\section*{Bound states of a screened Coulomb pair}

\textbf{Premises.} A pair of opposite unit charges with reduced mass $\mu$ (for a fixed dopant, the carrier mass) sits in a medium of relative permittivity $\varepsilon$. Static screening with length $L$ gives
\begin{equation}
V(r)=-\frac{e^2}{4\pi\varepsilon\varepsilon_0 r}\,e^{-r/L},\qquad
a^*=\frac{4\pi\varepsilon\varepsilon_0\hbar^2}{\mu e^2},\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2\mu a^{*2}} .
\end{equation}
Bound means $E<0$. Orbital states are counted without spin. The semiclassical counts assume $L\gg a^*$.

\textbf{Setting.} Excitons in Cu$_2$O at 10 K, in a nondegenerate plasma of 10¹⁰ electrons and equally many holes per cm$^3$. The compiled static dielectric constant is 7.5 (Kavoulakis 1997). Electron and hole masses are both assumed to be 0.8 $m_e$, so $\mu$ is half of that. With $n$ the density of each species, both species screen:
\begin{equation}
L=\sqrt{\frac{\varepsilon\varepsilon_0 k_BT}{2ne^2}} .
\end{equation}
This model has $a^*=$ 0.992 nm, $L=$ 4230 nm and $L/a^*=$ 4260. With the thermal wavelength $\lambda_T$ of one carrier, $n\lambda_T^3=$ 1.83 × 10⁻⁷, far below 1.

\subsection*{Attempt (wrong: it ends in a false count)}

At $E=0$ the $s$-wave wavenumber is
\begin{equation}
k(r)=\sqrt{\frac{2}{a^*r}}\;e^{-r/2L}.
\end{equation}
Near the origin the radial function is $u\propto\sqrt r\,J_1(\sqrt{8r/a^*})$, with phase offset $3\pi/4$. In the tail, with the factor $1/r$ frozen, $u\propto J_0(2Lk)$, with offset $\pi/4$. Matching the two gives the threshold of the $n$th $s$ level, $\int_0^\infty k\,dr=n\pi$. Hence
\begin{equation}
N_s\simeq\frac1\pi\int_0^\infty k\,dr=2\sqrt{\frac{L}{\pi a^*}} .
\label{eq:ns}
\end{equation}
Each bound state is now taken to be one of these levels:
\begin{equation}
N_{\mathrm{orb}}=N_s=2\sqrt{\frac{L}{\pi a^*}}\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
Wrong answer for the setting: 73.6 orbital states.

\subsection*{Symptom}

Take $L=6a^*$. Equation \eqref{eq:wrong} gives 2.76 states. Unscreened $1s$ and $2p$ functions as trial functions give, with $\ell=L/a^*$,
\begin{equation}
\frac{\langle H\rangle_{1s}}{\mathrm{Ry}^*}=1-\frac{8}{(2+1/\ell)^2},\qquad
\frac{\langle H\rangle_{2p}}{\mathrm{Ry}^*}=\frac14-\frac{1}{2(1+1/\ell)^4} .
\end{equation}
At $\ell=6$ these are −0.704 and −0.0199, both negative. The $1s$ function and the three $2p$ functions differ in $(l,m)$, so $H$ does not couple them. By the min--max theorem there are at least 4 bound orbital states, more than the claimed count.

\subsection*{Faulty line}

Equation \eqref{eq:wrong}. Equation \eqref{eq:ns} counts levels with $l=0$. The wrong line omits the levels with $l\ge1$, each of which holds $2l+1$ states.

\subsection*{Mended derivation}

Equation \eqref{eq:ns} stands as a count of $s$ levels. Setting $N_s=n$, the $ns$ level disappears, as $L$ falls, at
\begin{equation}
L_n\simeq\frac{\pi}{4}\,n^2a^* ,
\end{equation}
that is, at 0.785, 3.14 and 7.07 $a^*$ for $n=1,2,3$.

Check: with $x=r/L$ the threshold equation is $-u''=\lambda\,(e^{-x}/x)\,u$, $\lambda=2L/a^*$. In the basis $1-e^{-ix}$, $i=1,\dots,8$, it becomes $Ac=\lambda Bc$ with
\begin{equation}
A_{ij}=\frac{ij}{i+j},\qquad B_{ij}=\ln\frac{(1+i)(1+j)}{1+i+j} .
\end{equation}
The three lowest $\lambda$ give $L=$ 0.840, 3.22 and 7.17 $a^*$, within a tenth of the semiclassical values.

For all states, put $\Lambda=l+\tfrac12$, count the levels of each $l$ semiclassically and weight them by $2l+1=2\Lambda$. The largest $\Lambda$ is of order $\sqrt{L/a^*}\gg1$, so the sum over $l$ becomes an integral:
\begin{equation}
N_{\mathrm{orb}}\simeq\frac1\pi\int_0^\infty\!dr\int_0^{kr}\!2\Lambda\sqrt{k^2-\frac{\Lambda^2}{r^2}}\;d\Lambda
=\frac{2}{3\pi}\int_0^\infty r^2k^3\,dr .
\end{equation}
Inserting $k$,
\begin{equation}
N_{\mathrm{orb}}\simeq\frac{8}{9\sqrt{3\pi}}\left(\frac{L}{a^*}\right)^{3/2},
\end{equation}
with prefactor 0.290. At $L=6a^*$ this gives 4.26, consistent with the bound of 4.

\textbf{Partition sum.} The unscreened orbital sum $\sum_n n^2e^{\mathrm{Ry}^*/n^2k_BT}$ diverges, since each term exceeds $n^2$. The screened potential lies above the Coulomb one, so bound energies satisfy $-\mathrm{Ry}^*\le E<0$ and
\begin{equation}
N_{\mathrm{orb}}\le Z_{\mathrm{orb}}\le N_{\mathrm{orb}}\,e^{\mathrm{Ry}^*/k_BT} .
\end{equation}
The finite count cuts the sum off.

\subsection*{Size of the error}

\begin{equation}
\frac{N_{\mathrm{orb}}}{N_s}\simeq\frac{4}{9\sqrt3}\,\frac{L}{a^*} .
\end{equation}
For the Cu$_2$O model the mended count is 8.05 × 10⁴ orbital states against 73.6 $s$ levels. The wrong line is too small by a factor of 1090, and so is the lower bound on $Z_{\mathrm{orb}}$ drawn from it.

The gap between the two counts narrows as the plasma gets denser, because $N_{\mathrm{orb}}$ falls faster than $N_s$. Both semiclassical counts are plotted against the density $n$ of each species for the Cu$_2$O model, with the temperature held at 10 K, $\varepsilon=$ 7.5 and both carrier masses at 0.8 $m_e$; the vertical line marks the density of the setting.

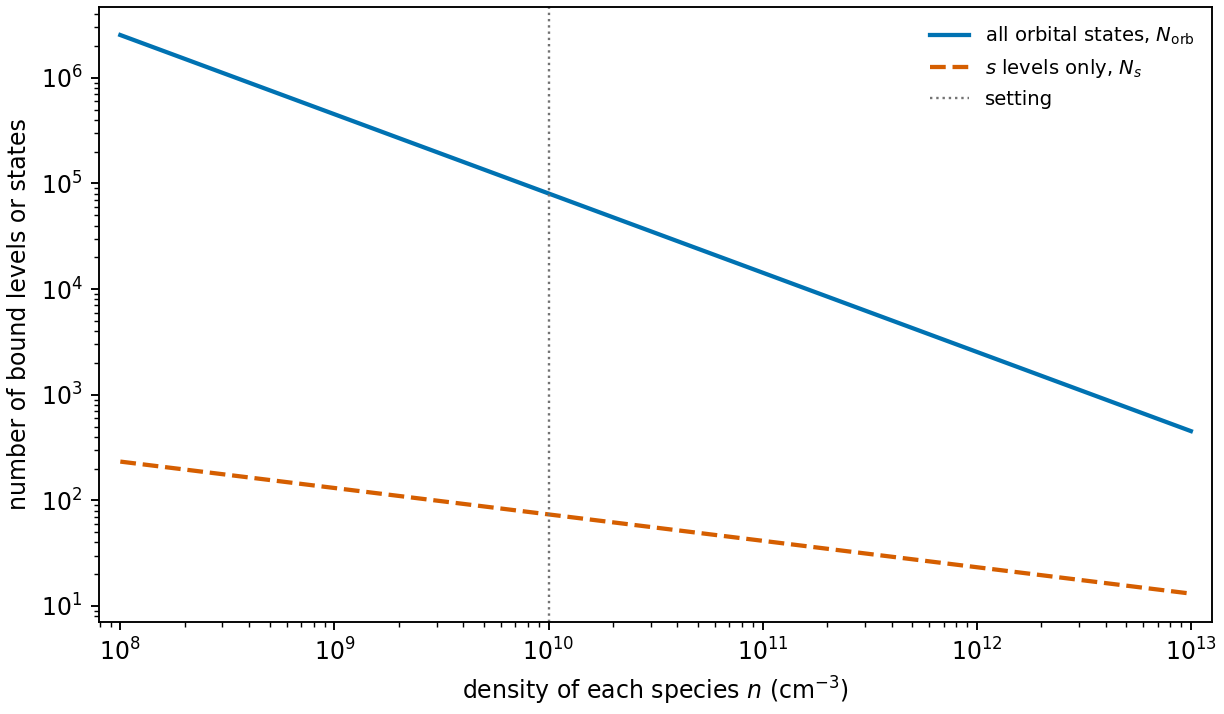

